# Three shortcuts for the current into a surface pit

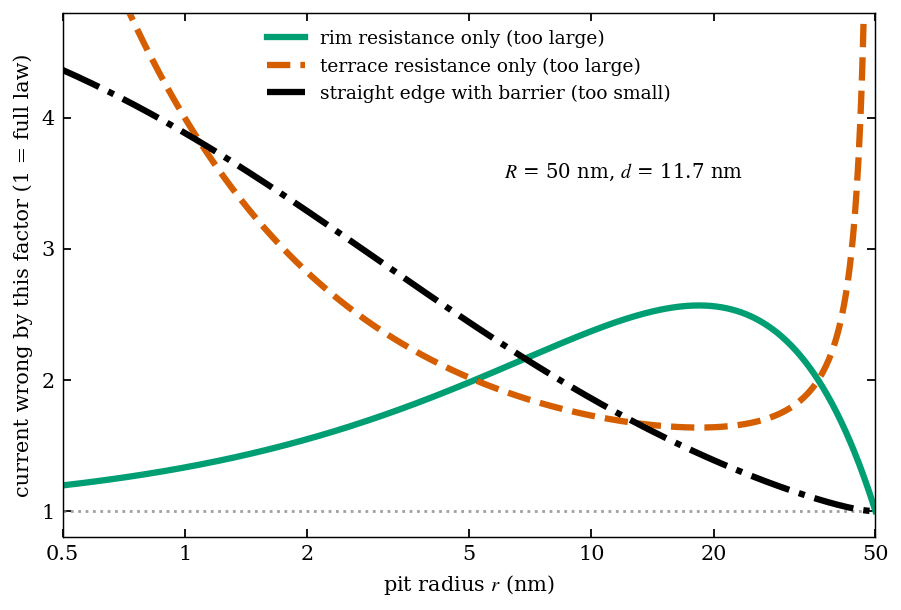

A round pit, one atomic layer deep, fills with adatoms from a source at radius $R$. The steady current is proportional to $1/[\ln(R/r)+d/r]$ at a fixed density difference between source and pit edge, without deposition. The logarithm is the resistance of the terrace. The term $d/r$ is that of the rim, where a step-down barrier acts like extra terrace of width $d$. The values are rough ones for Ag(111) at 300 K. Each curve tests a simpler law against this one.

1. **The black curve errs in the opposite direction.** The teal and orange laws each omit a resistance, so their currents are too large. The straight-edge law keeps both but replaces $\ln(R/r)$ by the larger $(R-r)/r$, because it ignores that a circular rim is fed from a widening terrace. Its current is too small. Where black crosses a coloured curve, the two laws are equally wrong, but they do not agree.

2. **At the right edge, black arrives flat and teal arrives steeply.** Both reach 1, for different reasons. With a narrow terrace of width $\ell=R-r$, the rim-only law misses a resistance proportional to $\ell$. The straight-edge law misses only the curvature, which enters as $\ell^2$. This makes black the best choice for large pits. Orange shoots up here because the terrace resistance, the only one it keeps, is vanishing.

3. **At the left edge, teal is lowest but has not reached 1.** Its excess over 1 is $r\ln(R/r)/d$, and the logarithm grows as the pit shrinks, which slows the approach. At 0.5 nm the current is still about 20% too large, and such a pit lacks only about 11 atoms. An error of 10% would require $r\approx0.2$ nm, less than the distance between neighbouring atoms. Nearly pure rim control is thus found in large pits whose rim almost reaches the source, and not in small ones, which run out of atoms first.

4. **The teal hump stands directly above the orange dip.** The two resistances are in series, so the reciprocals of these two factors are the shares of the density drop taken by rim and terrace. They add to 1:

   $$\frac{1}{f_\text{rim only}}+\frac{1}{f_\text{terrace only}}=1.$$

   One curve can improve only if the other gets worse, and they must cross at exactly 2, where the shares are equal. The crossing also measures the barrier: read the radius of the left-hand teal–orange crossing, insert it in $r\ln(R/r)$, and the printed $d$ comes back to within reading accuracy.

5. **Orange wins only in a middle window, and its own minimum lies outside it.** Follow the lowest of the three curves from left to right. It is teal up to the crossing at 2, then orange, then black. At the radius where orange is most accurate, black already runs below it. Terrace-only is therefore the best of the three only where the other two are worse still, and never because it is good.

6. **The hardest pits to approximate are those at the first change of winner.** The lowest curve peaks there, at a factor of 2. Neither resistance can be dropped, and the rim is too strongly curved to count as straight.

7. **At the right-hand black–orange crossing, two bad laws make a good one.** Both factors are about 1.7, so the predicted currents differ by about $1.7^2\approx2.9$. But one is too high and the other too low by the same factor, so their geometric mean is the full law at that radius.

8. **The orange window depends on the barrier.** The product $r\ln(R/r)$ never exceeds $R/e\approx18.4$ nm, where $e$ is the base of natural logarithms. If $d$ is larger than this, the rim is the greater resistance at every radius and terrace-only never beats rim-only. Raising the barrier from the 0.10 eV used here to 0.13 eV gives $d\approx38$ nm, enough to close the window. The choice is then between rim-only for small pits and the straight edge for large ones.